# Step density of vicinal fcc surfaces and step-dominated rates

I treat a vicinal surface as an ideal, unrelaxed cut through an fcc crystal: (111) terraces of equal width, separated by straight steps one atomic layer high. The cubic lattice constant is $a$ and the nearest-neighbour distance is $d=a/\sqrt2$. In the symbol $n(111)\times(100)$, the integer $n\ge2$ counts the close-packed atomic rows of one terrace, edge row included, and the last bracket names the orientation of the step face. The same convention holds for $n(111)\times(111)$.

## Problem 1. From terrace width to Miller indices

Find the Miller indices of $n(111)\times(100)$ and $n(111)\times(111)$.

**Solution.** I let the steps run along $\mathbf t=[0\,1\,\bar1]$, a close-packed direction in the (111) plane. All vectors below are in units of $a/2$. A surface that contains both $\mathbf t$ and the vector $\mathbf P$ from one step edge to the next has its normal along $\mathbf P\times\mathbf t$, up to sign. So I need $\mathbf P$, which I build from two moves:

1. a bond $\mathbf f$ from the upper edge row down to the first row of the lower terrace;
2. $n-1$ moves $\mathbf e$ from row to row across that terrace, up to its own edge.

*Square step face.* I take $\mathbf f=(0,-1,-1)$ and $\mathbf e=(1,-1,0)$. The bond $\mathbf f$ has length $d$ and is perpendicular to $\mathbf t$. The two span a plane with normal along $[100]$, so this is the (100) step. Adding the moves gives

$$\mathbf P=(n-1)\mathbf e+\mathbf f=(n-1,\,-n,\,-1),\qquad \mathbf P\times\mathbf t=(n+1,\,n-1,\,n-1).$$

*Triangular step face.* Now the terrace descends the opposite way, with $\mathbf f'=(-1,-1,0)$ and $\mathbf e'=(-1,1,0)$. The product $\mathbf t\times\mathbf f'=(-1,1,1)$ is a normal of the {111} family, so this is the (111) step. Then

$$\mathbf P'=(n-1)\mathbf e'+\mathbf f'=(-n,\,n-2,\,0),\qquad \mathbf t\times\mathbf P'=(n-2,\,n,\,n).$$

Permuting the cubic axes turns the last result into the usual order. My dictionary is therefore

$$n(111)\times(100)=(n+1,\,n-1,\,n-1),\qquad n(111)\times(111)=(n,\,n,\,n-2).$$

Common factors may be divided out. To read the first entry backwards for a surface $(h,k,k)$ with $h>k>0$, I set $(n+1)/(n-1)=h/k$ and obtain

$$n=\frac{h+k}{h-k}.$$

If this is an integer, all terraces can have the same width.

## Problem 2. Step spacing and step fraction

Find the distance $L$ between neighbouring steps, projected onto the (111) terrace plane, and the fraction $x_s$ of exposed atoms that sit in step edges.

**Solution.** For the (100) step the downhill unit vector in the terrace plane is $\mathbf u=(2,-1,-1)/\sqrt6$. One row-to-row move advances by

$$w=\frac a2\,\mathbf e\cdot\mathbf u=\frac{\sqrt3}{2}\,d.$$

Projecting the whole edge-to-edge vector gives

$$L=\frac a2\,\mathbf P\cdot\mathbf u=\frac{a(3n-1)}{2\sqrt6}=\left(n-\tfrac13\right)\frac{\sqrt3}{2}\,d .$$

For the (111) step the downhill vector is $-\mathbf u$, and the same projection gives

$$L=-\frac a2\,\mathbf P'\cdot\mathbf u=\left(n-\tfrac23\right)\frac{\sqrt3}{2}\,d .$$

The fractions come from the bond across the step. It advances by $\tfrac23w$ at a (100) step and by $\tfrac13w$ at a (111) step, while the other $n-1$ moves advance by $w$ each.

I call a row of the lower layer exposed if it lies downhill of the upper edge row. The first row of the lower terrace meets this condition. The row before it lies at $-\tfrac13w$ or $-\tfrac23w$, under the upper terrace, and does not. Each step thus brings $n$ exposed rows, one of which is an edge row. All rows have one atom per length $d$, so for both step types

$$x_s=\frac1n,\qquad \frac{x_s}{1-x_s}=\frac1{n-1}.$$

The tilt $\theta$ between the surface and the terraces follows from the layer height $a/\sqrt3=\sqrt{2/3}\,d$:

$$\tan\theta=\frac{\sqrt{2/3}\,d}{L}.$$

The spacing measured in the inclined surface itself is $L/\cos\theta$.

## Problem 3. The rate as a function of step density

Each exposed atom is one reaction site. Edge atoms react at the rate $r_s$ per site and all other exposed atoms at the rate $r_t$. The sites are independent: neither rate depends on $n$ or on what happens at other sites. How does the total rate depend on the steps at fixed temperature and pressure?

**Solution.** Per exposed atom I add the two contributions by their fractions:

$$r=(1-x_s)\,r_t+x_s\,r_s=r_t+x_s\,(r_s-r_t).$$

This is a straight line in $x_s$. Its intercept at $x_s=0$ is the terrace rate, and its value extrapolated to $x_s=1$ is the step rate.

Two surfaces with the same step type and different widths $n_1$ and $n_2$ suffice to separate the two rates. Since $n\,r=(n-1)r_t+r_s$, subtraction removes $r_s$:

$$r_t=\frac{n_2r_2-n_1r_1}{n_2-n_1},\qquad r_s=n_1r_1-(n_1-1)\,r_t .$$

If the rate is counted per area, the slope changes. One step repeat of length $d$ along the edge covers the projected area $Ld$ and holds one edge atom and $n-1$ others. The rate per projected area is

$$J=\frac{(n-1)\,r_t+r_s}{Ld}.$$

For the (100) step I insert $n=L/w+\tfrac13$ and find

$$J=\frac{r_t}{wd}+\frac1{Ld}\left(r_s-\tfrac23r_t\right).$$

For the (111) step $n=L/w+\tfrac23$, and the bracket becomes $r_s-\tfrac13r_t$. The rate per area is thus linear in the step density $1/L$, but its slope contains a part of the terrace rate that depends on the step type. To refer the rate to the area of the inclined surface, I multiply $J$ by $\cos\theta$.

## Problem 4. When do the steps dominate?

Let both rates follow Arrhenius laws with the same temperature-independent prefactor $A$ at fixed pressure, $r_i=A\,e^{-E_i/RT}$, with molar activation energies $E_t>E_s$. Find the condition for the steps to carry more than half of the rate, and the apparent activation energy.

**Solution.** The steps carry more than half if $x_sr_s>(1-x_s)r_t$. The prefactor cancels:

$$\frac{x_s}{1-x_s}>\exp\!\left[-\frac{E_t-E_s}{RT}\right].$$

With unequal prefactors the right-hand side gains the factor $A_t/A_s$. For equal ones I insert $x_s=1/n$ and get a largest terrace width at given temperature,

$$n<n^*=1+\exp\!\left[\frac{E_t-E_s}{RT}\right],$$

or, for $n>2$, a highest temperature at given width,

$$T<T^*=\frac{E_t-E_s}{R\ln(n-1)}.$$

The share of the rate that the steps carry is

$$\varphi=\frac{x_sr_s}{r}=\frac{1}{1+(n-1)\,e^{-(E_t-E_s)/RT}}.$$

It falls as the temperature rises, because the exponential grows, and it passes $\tfrac12$ at $T^*$.

For the apparent activation energy I differentiate the total rate:

$$E_{\rm app}=RT^2\,\frac{d\ln r}{dT}=\varphi E_s+(1-\varphi)E_t .$$

Each site type enters with its share of the rate, not with its share of the atoms. At $T^*$ the apparent energy is the mean of $E_s$ and $E_t$.

## Problem 5. Methane dissociation on Ni(14 13 13)

Methane supplies carbon to a nickel surface on which a graphene layer is to grow. I consider the first step on the bare metal, $\mathrm{CH_4\to CH_3^*+H^*}$, taken as irreversible, with the independent sites and equal prefactors of Problem 4. An asterisk marks an adsorbed species. My kinetic model has the assumed activation energies $E_t=$ 100 kJ/mol on terrace sites and $E_s=$ 80 kJ/mol on edge sites. For lengths I use an assumed nearest-neighbour distance $d=$ 0.25 nm. Which sites carry the reaction at 600 K and at 900 K?

**Solution.** *Geometry.* The indices have the form $(h,k,k)$ with $h>k$, so the steps are of the (100) type. The width is $n=(14+13)/(14-13)$, that is, 27 rows. The indices $(n+1,n-1,n-1)$ are then twice $(14,13,13)$, and the surface is 27(111)×(100).

The fraction of edge atoms is $x_s=$ 0.0370, and the surface is tilted by 2.02 degrees from (111). The projected step spacing is 23.1 $d$. With the assumed $d$ this is 5.77 nm, or a step density of 0.173 per nm.

*Crossover.* The ratio of edge atoms to other exposed atoms is 0.0385. The Boltzmann factor $e^{-(E_t-E_s)/RT}$ that it must exceed is 0.0182 at 600 K and 0.0691 at 900 K. The condition is met at the lower temperature and missed at the higher one. The model's crossover lies at $T^*=$ 738 K.

*Shares and energies.* For the rate per projected area I compare with a step-free (111) surface, where $J_0=r_t/(wd)$. Problem 3 gives

$$\frac{J}{J_0}=1+\frac{e^{(E_t-E_s)/RT}-\tfrac23}{n-\tfrac13}.$$

| Quantity in the model | 600 K | 900 K |
|---|---|---|
| Largest width $n^*$ for step dominance | 56.1 | 15.5 |
| Share $\varphi$ carried by steps | 0.679 | 0.358 |
| $E_{\rm app}$ (kJ/mol) | 86.4 | 92.8 |
| $J/J_0$ | 3.04 | 1.52 |

At 600 K the edge atoms carry most of the dissociation, although they are a fraction 0.0370 of the exposed atoms. At 900 K the terraces carry most of it, yet the steps still raise the rate per projected area by the factor 1.52.

Ni(14 13 13), with 27 rows per terrace, loses its step dominance at a lower temperature than a surface with 9 rows and at a higher one than a surface with 81. The figure shows the share $\varphi$ against temperature for these three widths of the (100)-step type, with $E_t=$ 100 kJ/mol and $E_s=$ 80 kJ/mol held fixed. Each curve falls as the temperature rises and passes one half at its own $T^*$.

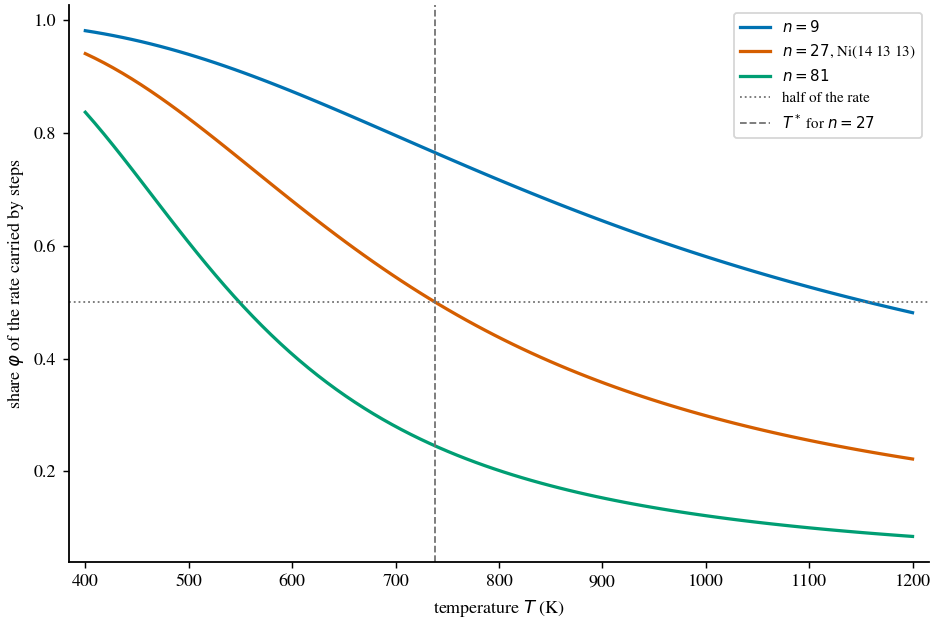

The share also predicts what blocking does. If every edge site is made inactive and the terrace sites keep their rate, the total rate falls to the fraction $1-\varphi$ of its former value: 0.321 at 600 K and 0.642 at 900 K. What remains has the activation energy $E_t$. In this model, then, blocking the edges lowers the rate by a larger fraction at the lower temperature and raises the apparent activation energy at both.